## Limits and scaling in a least-squares thermochemical network

### The network and its solution

Let $x_i$ be the proton affinity of a base $\mathrm B_i$, defined as the standard enthalpy of $\mathrm B_i\mathrm H^+\to\mathrm B_i+\mathrm H^+$, with all enthalpies taken at one temperature. The transfer $\mathrm B_i\mathrm H^++\mathrm B_j\to\mathrm B_i+\mathrm B_j\mathrm H^+$ has the enthalpy $x_i-x_j$. A determination of its negative, $x_j-x_i$, is called a *link* $i\to j$. An absolute determination of $x_j$, called an *anchor*, is a link from a reference node with the fixed value $x_0=0$.

For $n$ unknowns and $m$ determinations the readings are $b=Ax+\varepsilon$, where row $k$ of $A$ is the stoichiometric vector $a_k^T$. We take the errors $\varepsilon_k$ to be uncorrelated, with zero mean and known standard deviations $u_k>0$, and we take $A$ to have rank $n$. For links, the rank condition means that every species is connected to node 0, since $At=0$ makes $t$ constant on each connected part and zero on the part containing that node.

With $W=\operatorname{diag}(1/u_k^2)$, the gradient of $\chi^2=(b-Ax)^TW(b-Ax)$ vanishes at

$$\hat x=CA^TWb,\qquad C=(A^TWA)^{-1}.\tag{1}$$

The error $\hat x-x=CA^TW\varepsilon$ has zero mean and covariance $CA^TWW^{-1}WAC=C$. A reaction with stoichiometric vector $\nu\neq0$ therefore has the variance $\sigma_\nu^2=\nu^TC\nu$.

A linear estimate $f^Tb$ of $\nu^Tx$ is unbiased for every $x$ if $A^Tf=\nu$, and its variance is $\sum_ku_k^2f_k^2$. Equation (1) corresponds to $f^*=WAC\nu$. Any other unbiased choice is $f^*+z$ with $A^Tz=0$, and the cross term in its variance vanishes because $z^TW^{-1}f^*=z^TAC\nu=0$. Hence

$$\sigma_\nu^2=\nu^TC\nu=\min_{A^Tf=\nu}\ \sum_ku_k^2f_k^2 .\tag{2}$$

A direct reading is one admissible estimate of its own reaction, so $a_k^TCa_k\le u_k^2$: the fitted variance cannot exceed that of the direct determination.

The hat matrix $H=W^{1/2}ACA^TW^{1/2}$ is symmetric and satisfies $H^2=H$. Its trace is $\operatorname{tr}(CA^TWA)=n$, so its diagonal elements, the *leverages*, obey

$$h_k=\frac{a_k^TCa_k}{u_k^2}\le1,\qquad \sum_kh_k=n.\tag{3}$$

Here $n$ counts the species of unknown value and excludes the reference. The standardized residuals are $W^{1/2}(b-A\hat x)=(1-H)W^{1/2}\varepsilon$, which gives the expectation $\langle\chi^2_{\min}\rangle=\operatorname{tr}(1-H)=m-n$.

When all determinations are links, replace each by a resistor $u_k^2$ and ground node 0. Kirchhoff's current law for the node potentials $\phi$ reads $A^TWA\,\phi=\nu$, where $\nu$ lists the injected currents. A unit current entering at $j$ and leaving at $i$ produces the voltage $\phi_j-\phi_i=\nu^TC\nu$. The variance of $\hat x_j-\hat x_i$ is thus the effective resistance between the two nodes. Variances add in series, and their reciprocals add in parallel.

### Dimensional analysis

The quantities $x$, $b$ and $u_k$ are molar energies, while $A$, $H$ and $\chi^2$ are pure numbers. Multiplying all $u_k$ by $\lambda$ at fixed readings multiplies $C$ by $\lambda^2$ and $\chi^2$ by $\lambda^{-2}$, and leaves $\hat x$ and $H$ unchanged. Since $C$ does not contain $b$, each $\sigma_\nu$ is one chosen uncertainty times a function of $m-1$ ratios of uncertainties. The crossovers of $\sigma_\nu$ are therefore located by such ratios, whatever the sizes of the proton affinities.

Differentiating the inverse in (1) gives $\partial C/\partial(u_k^2)=Ca_ka_k^TC/u_k^4$, and therefore $\partial\sigma_\nu^2/\partial(u_k^2)=f_k^{*2}$. The local scaling exponents are

$$s_k=\frac{\partial\ln\sigma_\nu}{\partial\ln u_k}=\frac{u_k^2f_k^{*2}}{\sigma_\nu^2}\ge0,\qquad\sum_ks_k=1,\tag{4}$$

where the sum follows from (2). Reducing an uncertainty cannot increase any variance in the network. For $\nu=a_k$ we have $f_k^*=h_k$ and $\sigma_\nu^2=h_ku_k^2$, so $s_k=h_k$. The leverage is the exponent with which the fitted uncertainty of a reaction responds to its direct determination.

### One determination between its two limits

Remove determination $k$, suppose that the remaining network still has rank $n$, and mark its solution by primes. It predicts the missing reaction with the variance $r=a_k^TC'a_k$, and the reading differs from that prediction by $d=b_k-a_k^T\hat x'$. Restoring the determination adds $a_ka_k^T/u_k^2$ to the normal matrix. The Sherman–Morrison formula then gives

$$C=C'-\frac{C'a_ka_k^TC'}{u_k^2+r},\qquad \hat x=\hat x'+\frac{C'a_k\,d}{u_k^2+r}.\tag{5}$$

With the notation $y\parallel r=yr/(y+r)$, the fitted variance of the reaction is $u_k^2\parallel r$. Its leverage is $h_k=r/(u_k^2+r)$, and its fitted value is $a_k^T\hat x'+h_kd$. The geometric series supplies both limits:

$$y\parallel r=\begin{cases}y\,(1-y/r+\dots),&y\ll r,\\[2pt] r\,(1-r/y+\dots),&y\gg r.\end{cases}\tag{6}$$

Dividing the two-term forms by $y\parallel r$ gives $1-(y/r)^2$ and $1-(r/y)^2$, so each is low by the square of its small parameter. The leading asymptotes meet at the crossover $y=r$, where the variance is half of either.

For $u_k^2\ll r$ the determination acts as a constraint: $h_k\simeq1-u_k^2/r$, and its residual shrinks to $d\,u_k^2/r$. For $u_k^2\gg r$ it is a perturbation with $h_k\simeq r/u_k^2$. By (5) it then lowers the variance of any reaction by $(\nu^TC'a_k)^2/u_k^2$ in leading order.

If removing the determination lowers the rank, there is a vector $t$ for which $At$ is the unit vector $e_k$. Then $He_k=e_k$, so $h_k=1$ and the residual vanishes for every $u_k$. Such a determination, a *bridge*, has no crossover.

### A ladder of four bases

Number the bases H₂, N₂, CO₂ and CH₄ from 1 to 4. Three *rungs* of uncertainty $u$ join neighbours, a closing link of uncertainty $v$ joins the ends, and each end has an anchor of uncertainty $w$. The readings below are made up for the exercise and the uncertainties are assumed, so all numerical results belong to this model data set.

| $k$ | Determination | Reading $b_k$ (kJ/mol) | Assumed $u_k$ (kJ/mol) |
|---|---|---|---|
| 1 | H₂ → N₂ | 71.0 | $u$ = 0.8 |
| 2 | N₂ → CO₂ | 47.0 | $u$ = 0.8 |
| 3 | CO₂ → CH₄ | 3.0 | $u$ = 0.8 |
| 4 | H₂ → CH₄ | 123.0 | $v$ = 1.2 |
| 5 | anchor of H₂ | 422.0 | $w$ = 2.0 |
| 6 | anchor of CH₄ | 546.0 | $w$ = 2.0 |

There are $m-n=2$ independent loops and two dimensionless parameters, $v^2/u^2$ = 2.25 and $w^2/u^2$ = 6.25.

As unknowns take the span $D=x_4-x_1$, the centre $\mu=(x_1+x_4)/2$, and the deviations $\xi_k=x_{k+1}-x_k-D/3$ of the three rungs, which sum to zero. From the readings form

$$S=b_1+b_2+b_3,\qquad \Delta=b_6-b_5,\qquad M=\tfrac12(b_5+b_6),\qquad \eta_k=b_k-\tfrac13S\quad(k=1,2,3).$$

The cross terms in $\chi^2$ cancel, leaving

$$\chi^2=\frac{(S-D)^2}{3u^2}+\frac{(b_4-D)^2}{v^2}+\frac{(\Delta-D)^2}{2w^2}+\frac{2(M-\mu)^2}{w^2}+\sum_{k=1}^3\frac{(\eta_k-\xi_k)^2}{u^2}.\tag{7}$$

The minimum lies at $\hat\mu=M$, $\hat\xi_k=\eta_k$ and

$$\hat D=G\left(\frac{S}{3u^2}+\frac{b_4}{v^2}+\frac{\Delta}{2w^2}\right),\qquad \frac1G=\frac1{3u^2}+\frac1{v^2}+\frac1{2w^2}.\tag{8}$$

The variance $\sigma_D^2=G$ is the resistance of three parallel branches: the rungs, the closing link, and the path through the reference node. The proton affinities are

$$\hat x_1=M-\frac{\hat D}2,\quad \hat x_2=M-\frac{\hat D}6+\eta_1,\quad \hat x_3=M+\frac{\hat D}6-\eta_3,\quad \hat x_4=M+\frac{\hat D}2 .$$

Equal anchor variances make $M$ uncorrelated with $\Delta$, and equal rung variances make each $\eta_k$ uncorrelated with $S$. The three contributions $M$, $\hat D$ and $\eta_k$ are thus mutually uncorrelated, with variances $w^2/2$, $G$ and $2u^2/3$. It follows that

$$\sigma_1^2=\sigma_4^2=\frac{w^2}2+\frac G4,\qquad \sigma_2^2=\sigma_3^2=\frac{w^2}2+\frac{2u^2}3+\frac G{36}.\tag{9}$$

A fitted rung is $\hat D/3+\eta_k$, with variance $2u^2/3+G/9$. The leverages are therefore

$$h_{1,2,3}=\frac23+\frac{G}{9u^2},\qquad h_4=\frac G{v^2},\qquad h_{5,6}=\frac12+\frac G{4w^2}.\tag{10}$$

By (8) their sum is $3+G/G=4$, as (3) requires.

For the model data the span is 122.32 kJ/mol with $\sigma_D$ = 0.86 kJ/mol. The leverage is 0.796 for each rung, 0.518 for the closing link and 0.547 for each anchor. The fitted values are:

| Base | $\hat x_i$ (kJ/mol) | $\sigma_i$ (kJ/mol) |
|---|---|---|
| H₂ | 422.84 | 1.48 |
| N₂ | 494.28 | 1.56 |
| CO₂ | 541.72 | 1.56 |
| CH₄ | 545.16 | 1.48 |

### The regimes of the three uncertainties

Each branch competes with the parallel combination of the other two. Define

$$r_v=3u^2\parallel2w^2,\qquad r_w=3u^2\parallel v^2,\qquad r_u=v^2\parallel2w^2 .$$

Then $G=v^2\parallel r_v=2w^2\parallel r_w=3u^2\parallel r_u$, and (6) applies to each parameter with the other two held fixed.

**The closing link.** For $v^2\ll r_v$ the span has the variance $G\simeq v^2(1-v^2/r_v)$, and the ends become locked together. Their variance approaches a floor, $\sigma_1^2\simeq w^2/2+v^2/4$, as does that of a rung, $2u^2/3+v^2/9$. For $v^2\gg r_v$ the network tends to the ladder without a closing link, with $G\simeq r_v(1-r_v/v^2)$ and $h_4\simeq r_v/v^2$.

Over the whole range of $v$, the variance $G$ runs from 0 to $r_v<3u^2$. By (9) the variance of N₂ or CO₂ changes by less than $u^2/12$, which is less than one eighth of its value.

**The anchors.** Inserting $G=2w^2\parallel r_w$ into (9) gives

$$\sigma_1^2=\frac{w^2(w^2+r_w)}{2w^2+r_w}=\begin{cases}w^2\left(1-\dfrac{w^2}{r_w}+\dots\right),&2w^2\ll r_w,\\[8pt] \dfrac{w^2}2+\dfrac{r_w}4-\dfrac{r_w^2}{8w^2}+\dots,&2w^2\gg r_w.\end{cases}\tag{11}$$

Precise anchors each fix their own end and have leverages near 1. The inner species then have $\sigma_2^2\simeq2u^2/3+5w^2/9$, whose floor is $u^2\parallel2u^2$, the resistance of the two paths to the fixed ends. Imprecise anchors act as two readings of the common position of the ladder, and their leverages tend to 1/2. At the crossover $2w^2=r_w$ each has the leverage 3/4.

The inner species have a crossover of their own, where the term $w^2/2$ in (9) equals the other two terms together. Since $0<G<3u^2$, it lies in the interval $4/3<w^2/u^2<3/2$. For the assumed $u$ and $v$ the root is $w^2/u^2$ = 1.38, or $w$ = 0.940 kJ/mol.

The covariance of the two ends is $w^2/2-G/4$, so their correlation coefficient is

$$\kappa=\frac{2w^2-G}{2w^2+G}=\frac{w^2}{w^2+r_w}.\tag{12}$$

It grows as $w^2/r_w$ for precise anchors, passes 1/2 at $w^2=r_w$, and approaches unity as $1-r_w/w^2$. Adding the variances of the ends without their covariance overstates the variance of the span by the factor $(\sigma_1^2+\sigma_4^2)/G=1+w^2/r_w$. This factor is 5.86 in the model and grows without bound with $w$.

The fitted uncertainties $\sigma_1$, $\sigma_2$ and $\sigma_D$ are plotted against $w$ on logarithmic axes, at fixed $u$ = 0.8 kJ/mol and $v$ = 1.2 kJ/mol. For precise anchors $\sigma_1$ and $\sigma_D$ are proportional to $w$, while $\sigma_2$ rests on its floor $u\sqrt{2/3}$ = 0.653 kJ/mol. Beyond the crossover $2w^2=r_w$, marked at $w$ = 0.641 kJ/mol, the uncertainty of the span levels off, whereas those of the absolute values merge and keep growing with $w$.

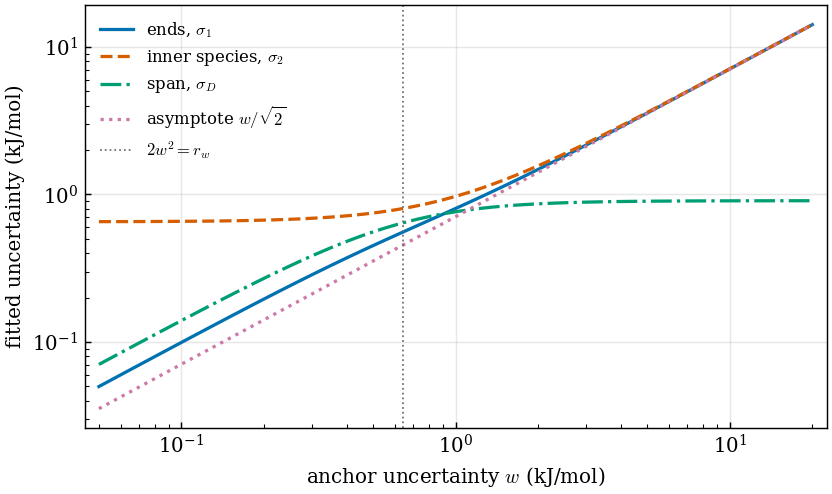

The next table varies the assumed $w$ at fixed $u$ and $v$, with all uncertainties in kJ/mol. As $w$ grows, $\sigma_1$ and $\sigma_2$ approach $w/\sqrt2$, while $\sigma_D$ saturates at $\sqrt{r_w}$ = 0.907 kJ/mol.

| $w$ | $\sigma_1$ | $\sigma_2$ | $\sigma_D$ | $\kappa$ |
|---|---|---|---|---|
| 0.1 | 0.0994 | 0.657 | 0.140 | 0.0120 |
| 0.6 | 0.525 | 0.786 | 0.620 | 0.304 |
| 2.0 | 1.48 | 1.56 | 0.864 | 0.829 |
| 10 | 7.09 | 7.10 | 0.905 | 0.992 |

**The rungs.** For $3u^2\ll r_u$ we have $G\simeq3u^2(1-3u^2/r_u)$, and the rung leverage is $h_1\simeq1-u^2/r_u$. The ladder becomes rigid, and (9) gives all four species the same variance $w^2/2+3u^2/4$ through order $u^2$. For $3u^2\gg r_u$ the span is set by the other branches, $G\simeq r_u(1-r_u/3u^2)$, and the inner species have $\sigma_2^2\simeq2u^2/3+w^2/2+r_u/36$. The rung leverage then tends to a nonzero limit, $h_1\simeq2/3+r_u/9u^2$. The three rungs retain a total leverage of 2 because no other determination involves the two inner species.

**Position of the model.** For a branch of variance $y$, equation (8) gives $\partial\ln G/\partial\ln y=G/y$. This is the exponent (4) of $\sigma_D$, summed over the determinations in the branch.

| Parameter | Branch variance $y$ | Crossover value (kJ/mol) | $y/r$ in the model | Exponent $G/y$ |
|---|---|---|---|---|
| $u$ | $3u^2$ | $\sqrt{r_u/3}$ = 0.638 | 1.57 | 0.389 |
| $v$ | $v^2$ | $\sqrt{r_v}$ = 1.24 | 0.930 | 0.518 |
| $w$ | $2w^2$ | $\sqrt{r_w/2}$ = 0.641 | 9.72 | 0.0933 |

The rungs and the closing link have $y/r$ within a factor of two of the crossover. The anchors lie on the imprecise side, where the two-term form in (6) underestimates $G$ by 1.1 %.

Differentiating (9) gives the exponents of the end uncertainty $\sigma_1$:

$$s_u=\frac{G^2}{12u^2\sigma_1^2},\qquad s_v=\frac{G^2}{4v^2\sigma_1^2},\qquad s_w=\frac1{\sigma_1^2}\left(\frac{w^2}2+\frac{G^2}{8w^2}\right).$$

Their values are 0.0332, 0.0442 and 0.923. For a given small fractional reduction of one parameter, the absolute value of an end gains most from the anchors, whereas the span gains most from the closing link.

### Scaling with the length of the ladder

Let the ladder have $N$ rungs, with the same closing link and anchors. The decomposition (7) holds with $3u^2$ replaced by $Nu^2$, $\eta_k=b_k-S/N$ and $\xi_k=x_{k+1}-x_k-D/N$, so the span has the variance $G_N=Nu^2\parallel r_u$. The species $\ell$ rungs from the first end has the estimate $M+(\ell/N-1/2)\hat D+\sum_{k\le\ell}\eta_k$. The covariances of the $\eta_k$ are $u^2(\delta_{kk'}-1/N)$, and hence

$$\sigma^2(\ell)=\frac{w^2}2+\left(\frac\ell N-\frac12\right)^2G_N+u^2\,\frac{\ell(N-\ell)}N .\tag{13}$$

For $N=3$ this reproduces (9).

The variance of the span grows as $Nu^2(1-Nu^2/r_u)$ for $N\ll r_u/u^2$ and saturates as $r_u(1-r_u/Nu^2)$ for $N\gg r_u/u^2$. The middle of a ladder with even $N$ does not saturate. Setting $\ell=N/2$ removes $G_N$, and with it all dependence on the closing link:

$$\sigma_{\rm mid}=\sqrt{\frac{w^2}2+\frac{Nu^2}4}\simeq\begin{cases}\dfrac w{\sqrt2}\left(1+\dfrac{Nu^2}{4w^2}\right),&N\ll2w^2/u^2,\\[8pt] \dfrac{u\sqrt N}2\left(1+\dfrac{w^2}{Nu^2}\right),&N\gg2w^2/u^2.\end{cases}\tag{14}$$

With the assumed uncertainties, the span crosses over at $N$ = 1.91 and the middle at $N$ = 12.5. Between these lengths the span is on its saturating branch while the anchors still supply the larger part of the variance of the middle species.

A single rung is bypassed by the resistance $r=(N-1)u^2+r_u$, so its leverage is

$$h_{\rm rung}=1-\frac{u^2}{Nu^2+r_u}.\tag{15}$$

The total $\sum_k(1-h_k)=m-n$ stays equal to 2 at every length. In a long ladder each rung has $1-h_{\rm rung}\simeq1/N$ and approaches the behaviour of a bridge.

### Loop closure and the scale of an undetected bias

The loop of relative determinations has the misclosure $L_1=S-b_4$, with variance $3u^2+v^2$. Its two branches give the weighted mean $D'=r_w(S/3u^2+b_4/v^2)$, with variance $r_w$. The loop through the anchors has the misclosure $L_2=\Delta-D'$, with variance $2w^2+r_w$. Completing the square turns the first two terms of (7) into $L_1^2/(3u^2+v^2)+(D'-D)^2/r_w$, and minimizing over $D$ gives

$$\chi^2_{\min}=\frac{L_1^2}{3u^2+v^2}+\frac{L_2^2}{2w^2+r_w}.\tag{16}$$

The model readings have $L_1$ = -2.00 kJ/mol and $L_2$ = 1.86 kJ/mol. They give $\chi^2_{\min}$ = 1.58, against an expectation of 2.

Now relax the premise of zero mean by giving determination $k$ a fixed bias $\delta$. Its fitted reaction shifts by $h_k\delta$, and the standardized residuals gain $(\delta/u_k)(1-H)e_k$. The cross term with the random errors averages to zero, so $\langle\chi^2_{\min}\rangle$ rises by $(1-h_k)\delta^2/u_k^2$. For $h_k<1$, define the threshold $\delta_k^*$ as the bias that raises it by one:

$$\delta_k^*=\frac{u_k}{\sqrt{1-h_k}}=\sqrt{u_k^2+r}\simeq\begin{cases}\sqrt r\,\left(1+u_k^2/2r\right),&u_k^2\ll r,\\[2pt] u_k\left(1+r/2u_k^2\right),&u_k^2\gg r.\end{cases}\tag{17}$$

The thresholds in the model are 1.77 kJ/mol for a rung, 1.73 kJ/mol for the closing link and 2.97 kJ/mol for an anchor. By (15), the threshold of a rung in a longer ladder is $\sqrt{Nu^2+r_u}$, which grows as $u\sqrt N$.

Making a determination more precise cannot bring its threshold below $\sqrt r$, the uncertainty with which the rest of the network predicts it. A bias at the threshold displaces the fitted reaction by $h_k\delta_k^*/(u_k\sqrt{h_k})=\sqrt r/u_k$ times its fitted standard deviation. The crossover $u_k^2=r$ of the variance is therefore also the point below which this displacement exceeds the uncertainty that the fit reports for the reaction.

A pattern of biases of the form $At$ has no threshold: by (1) it shifts $\hat x$ by $t$ and leaves every residual unchanged. An offset $\delta$ common to both anchors is of this form, with $t=\delta\,(1,1,1,1)^T$. It moves all four proton affinities by $\delta$ and leaves their differences, both misclosures and $\chi^2_{\min}$ as they were.